# Exponential convergence of Brillouin-zone sums for insulators

For the filled lowest band of a one-dimensional periodic potential with an open first gap, the error of a uniform $k$-point mesh along that one direction obeys a bound that falls exponentially with the number of points. The rate is set by the distance from the real $k$ axis to the nearest branch point of the band.

## 1. Premises and conventions

We treat one crystal direction $z$ with period $a$, reciprocal period $G=2\pi/a$ and lattice translations $R=na$, where $n$ is an integer. The integrand $f(k)$ has three properties:

1. It is periodic, $f(k+G)=f(k)$.
2. It is analytic in the strip $|\mathrm{Im}\,k|<h$, where $h>0$ is an inverse length.
3. It is bounded in that strip, $|f(k)|\le M$.

Its Fourier series and coefficients are

$$f(k)=\sum_R f_R\,e^{ikR},\qquad f_R=\frac1G\int_{-G/2}^{G/2}f(k)\,e^{-ikR}\,dk. \tag{1}$$

The zone average is the coefficient $f_0$. A uniform mesh of $N$ equally weighted points with any real offset $k_0$ has the error

$$\Delta_N=\frac1N\sum_{j=0}^{N-1}f\!\left(k_0+\frac{jG}{N}\right)-f_0. \tag{2}$$

Subtracting a constant from $f$ leaves $\Delta_N$ unchanged, so $M$ may be taken as a bound on $f$ minus any constant.

## 2. Decay of the Fourier coefficients

Take $R>0$ and $0<\eta<h$. The rectangle with corners $\pm G/2$ and $\pm G/2-i\eta$ lies inside the strip, so by Cauchy's theorem the integral of $f(k)e^{-ikR}$ around it vanishes. Both factors have period $G$, so the two vertical sides cancel. The integral in (1) can therefore be taken along the lower side:

$$f_R=\frac{e^{-\eta R}}{G}\int_{-G/2}^{G/2}f(k-i\eta)\,e^{-ikR}\,dk.$$

The integrand has modulus at most $M$, which gives $|f_R|\le Me^{-\eta R}$. For $R<0$ we shift the path upward and obtain the same bound with $|R|$. Because $M$ does not depend on $\eta$, we may let $\eta\to h$:

$$|f_R|\le M\,e^{-h|R|}. \tag{3}$$

The series in (1) thus converges absolutely and uniformly on the real axis.

## 3. The mesh error

Insert the series into (2) and exchange the sums. The term with $R=na$ acquires the factor

$$\frac1N\sum_{j=0}^{N-1}e^{2\pi i jn/N}.$$

If $N$ divides $n$, each summand is 1 and the factor is 1. Otherwise the geometric sum is proportional to $1-e^{2\pi in}=0$. The surviving translations are $R=lNa$ with integer $l$, and the term $l=0$ cancels against $f_0$:

$$\Delta_N=\sum_{l\ne0}f_{lNa}\,e^{ilNak_0}. \tag{4}$$

Applying (3) to each term and summing the geometric series gives, for any offset,

$$\boxed{\;|\Delta_N|\le 2M\sum_{l=1}^{\infty}e^{-lhNa}=\frac{2M}{e^{hNa}-1}\;} \tag{5}$$

A tolerance $\delta$ is therefore met whenever

$$N\ge\frac{1}{ha}\,\ln\!\left(1+\frac{2M}{\delta}\right). \tag{6}$$

## 4. A filled band satisfies the premises

Consider independent electrons of mass $m$ in a real one-dimensional potential $U(z)$ of period $a$, either piecewise continuous or made of delta barriers. Let the lowest band $\varepsilon(k)$ be filled, the higher bands empty and the first gap open. The band energy per electron is then the zone average of $\varepsilon(k)$.

**The Bloch condition.** By Floquet theory, the allowed energies satisfy $\cos ka=D(E)$, where $D$ is half the trace of the transfer matrix over one period. The standard theorems for Hill's equation state that $D$ is an entire function of order $1/2$, real for real $E$, with $D\to+\infty$ as $E\to-\infty$. Its zeros $E_1<E_2<\dots$ are real and simple, one in each band.

Put $u=E-E_1$ and $u_\nu=E_\nu-E_1$. Since the order is below 1, Hadamard's factorisation theorem gives

$$W(u)\equiv-D(E)=Au\prod_{\nu\ge2}\left(1-\frac{u}{u_\nu}\right),\qquad A>0,$$

and the Bloch condition becomes $W(u)=w$ with $w=-\cos ka$.

**The maximum in the gap.** On $0<u<u_2$ the logarithmic derivative

$$\frac{W'}{W}=\frac1u-\sum_{\nu\ge2}\frac{1}{u_\nu-u}$$

falls with negative slope from $+\infty$ to $-\infty$. Hence $W$ has a single maximum $w_b$ there, at $u_b=E_b-E_1$, with $W''(u_b)<0$. For $u<0$, $W$ is negative and each factor grows in magnitude as $u$ decreases. So $W$ rises monotonically on the whole branch $u<u_b$.

The lowest band is the part of this branch with $-1\le W\le1$, and an open first gap means $w_b>1$. We can therefore define positive numbers $h$ and $M$ by

$$\cosh ha=w_b=-D(E_b),\qquad M=u_b=E_b-E_1. \tag{7}$$

**Inverting the Bloch condition.** On the circle $|u|=u_b$, each factor of the product obeys $|1-u/u_\nu|\ge1-u_b/u_\nu>0$, so $|W(u)|\ge w_b$. For any complex $w$ with $|w|<w_b$, Rouché's theorem then says that $W(u)-w$ has as many zeros inside the circle as $W(u)$ has, namely one.

This root $u(w)$ is simple, so it is analytic in $w$ by the implicit function theorem, and it satisfies $|u|<M$. For real $w$ it is real, since complex roots would come in conjugate pairs. It thus lies on the rising branch, and for $-1\le w\le1$ it is the lowest band.

**Returning to $k$.** For $ka=\alpha+i\beta$ with real $\alpha$ and $\beta$,

$$|\cos ka|^2=\cos^2\alpha+\sinh^2\beta\le\cosh^2\beta.$$

Hence $|\mathrm{Im}\,k|<h$ implies $|w|<w_b$. The function $f(k)=\varepsilon(k)-E_1=u(-\cos ka)$ is periodic, analytic in the strip and bounded by $M$, so (5) holds with the constants (7).

**The edge of the strip.** At $k_b=G/2\pm ih$ we have $w=\cosh ha=w_b$ and $dw/dk\ne0$. Near the maximum, $w_b-w\propto(u_b-u)^2$, so $\varepsilon(k)-E_b\propto\sqrt{k-k_b}$ to leading order. The points $k_b$ are square-root branch points, and the strip cannot be widened.

## 5. The branch point for a nearly-free-electron gap

Let $V_G\ne0$ be the Fourier component of $U$ at wave number $G$, and measure energies in this section from the mean potential. Take the weak-potential limit, in which $U$ is scaled down at fixed shape until its components are small compared with $E_X=\hbar^2G^2/8m$.

For $k=G/2+q$ with $|q|\ll G$, the plane waves $e^{ikz}$ and $e^{i(k-G)z}$ are nearly degenerate. First-order degenerate perturbation theory uses the Hamiltonian in this pair:

$$H=\begin{pmatrix}\dfrac{\hbar^2(q+G/2)^2}{2m}&V_G\\ V_G^*&\dfrac{\hbar^2(q-G/2)^2}{2m}\end{pmatrix}.$$

The diagonal entries have mean $E_X+\hbar^2q^2/2m$ and half-difference $\hbar^2Gq/2m$, so the eigenvalues are

$$E_\pm(q)=E_X+\frac{\hbar^2q^2}{2m}\pm\sqrt{\left(\frac{\hbar^2Gq}{2m}\right)^2+|V_G|^2}.$$

At $q=0$ they are separated by the gap $2|V_G|$. They meet where the radicand vanishes, at $q=\pm ih_0$ with

$$\boxed{\;h_0=\frac{2m|V_G|}{\hbar^2G}\;} \tag{8}$$

Since $h_0/G=|V_G|/4E_X$ is small, this point lies within the assumed range of $q$. Equation (8) is the weak-potential limit of the $h$ in (7). In this limit the exponent in (5) is proportional to the gap.

## 6. Illustration: the interlayer direction of hexagonal BN

**Model.** We represent the interlayer direction of hexagonal BN by a stack of identical layers, one per period, separated by thin barriers:

$$U(z)=Va\sum_n\delta(z-na).$$

Each Fourier component of this potential equals $V$. We assume $a$ = 0.33 nm, $V$ = 1 eV and the free-electron mass. We also assume that the in-plane motion separates and adds an energy independent of $k$, which we drop. The numbers below belong to this model and not to the material.

Define $E_0=\hbar^2/2ma^2$, $x=\sqrt{E/E_0}$ and $P=mVa^2/\hbar^2$. A barrier raises $a\psi'$ by $2P\psi$. Acting on $(\psi,a\psi')$, free propagation followed by one barrier gives

$$D=\frac12\,\mathrm{tr}\left[\begin{pmatrix}1&0\\2P&1\end{pmatrix}\begin{pmatrix}\cos x&\sin x/x\\-x\sin x&\cos x\end{pmatrix}\right]=\cos x+P\,\frac{\sin x}{x}.$$

With $x=\pi+y$, expansion to second order in $y$ and $P$ gives $-D\simeq1+Py/\pi-y^2/2$. Its maximum is $1+P^2/2\pi^2$. Comparing with $\cosh ha\simeq1+(ha)^2/2$ yields $ha\simeq P/\pi=h_0a$, in agreement with (8).

**Constants of the bound.** The assumed parameters give $P$ = 1.43 and $E_X$ = 3.45 eV. The first zero of the unexpanded $D$ is $E_1$ = 1.63 eV, and its first minimum lies at $E_b$ = 4.27 eV. Equation (7) then gives $M$ = 2.64 eV and $h$ = 1.20 nm⁻¹, or $ha$ = 0.397.

The weak-potential formula (8) gives $h_0$ = 1.38 nm⁻¹. This exceeds $h$, so we evaluate the bound with $h$.

**Actual error.** The lowest band runs from $x_0$, where $D=1$, to $x=\pi$, where $D=-1$. With $ka=\arccos D$, integration by parts gives its zone average:

$$\bar\varepsilon=\frac{E_0}{\pi}\int_0^\pi x^2\,d(ka)=E_0\left[\pi^2-\frac2\pi\int_{x_0}^{\pi}x\arccos D(x)\,dx\right].$$

Its value is 1.840 eV. The mesh averages follow from solving $D(x)=\cos ka$ at each point, with $k_0=0$ and even $N=2p$.

**Closing the gap.** For $V=0$ the strip shrinks to zero width, and the band is $\hbar^2k^2/2m$ on $|k|\le G/2$, with average $E_X/3$. The mesh energies are $E_X(j/p)^2$ for $j=1-p,\dots,p$. Using $\sum_j j^2=p(2p^2+1)/3$ gives the power law $\Delta_N=2E_X/3N^2$.

| $N$ | $\Delta_N$ with the gap (meV) | Bound (5) (meV) | $\Delta_N$ for $V=0$ (meV) |
|---|---|---|---|
| 4 | 36.5 | 1360 | 144 |
| 8 | 2.29 | 231 | 36.0 |
| 16 | 0.0319 | 9.27 | 8.99 |
| 32 | 1.92 × 10⁻⁵ | 0.0162 | 2.25 |

On each of these meshes the error of the gapped band lies below the bound. For a tolerance of 1 meV per electron, (6) guarantees that 22 or more points along the stacking axis suffice, at any offset. With the gap closed, the even meshes with $k_0=0$ need 48 points to reach the same tolerance.

The number of mesh points $N$ is varied in the plot, which compares the bound (5) and the actual errors for $a$ = 0.33 nm, $V$ = 1 eV and $k_0=0$ with the power law for $V=0$ on even meshes. On the logarithmic scale the bound approaches a straight line whose slope is set by $ha$ = 0.397, and the actual errors lie below it. The power law flattens instead, so it crosses the tolerance of 1 meV at a much larger $N$.

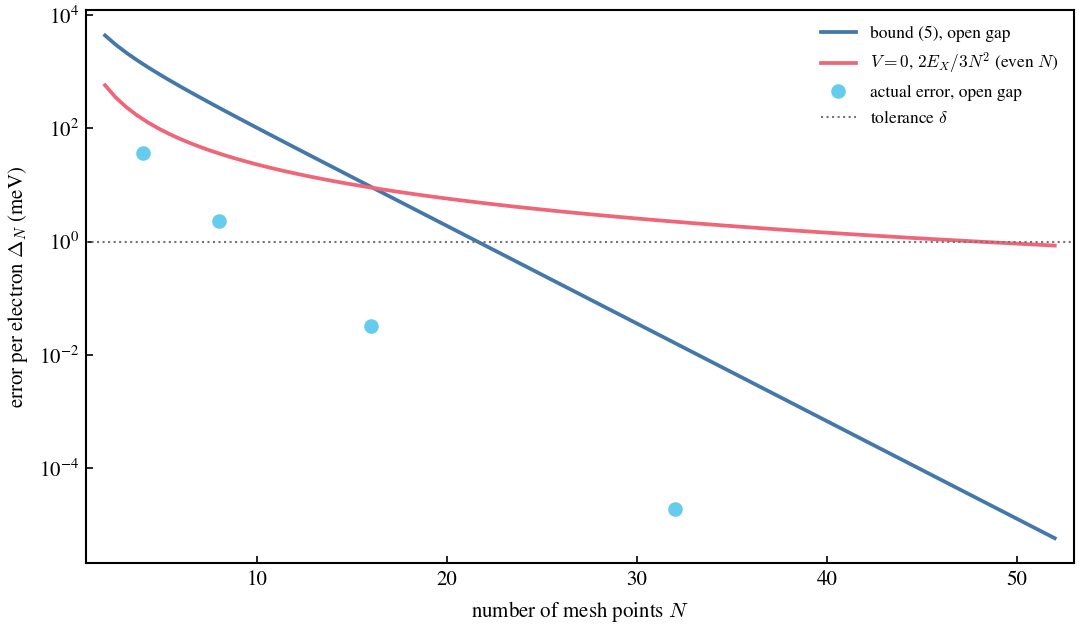

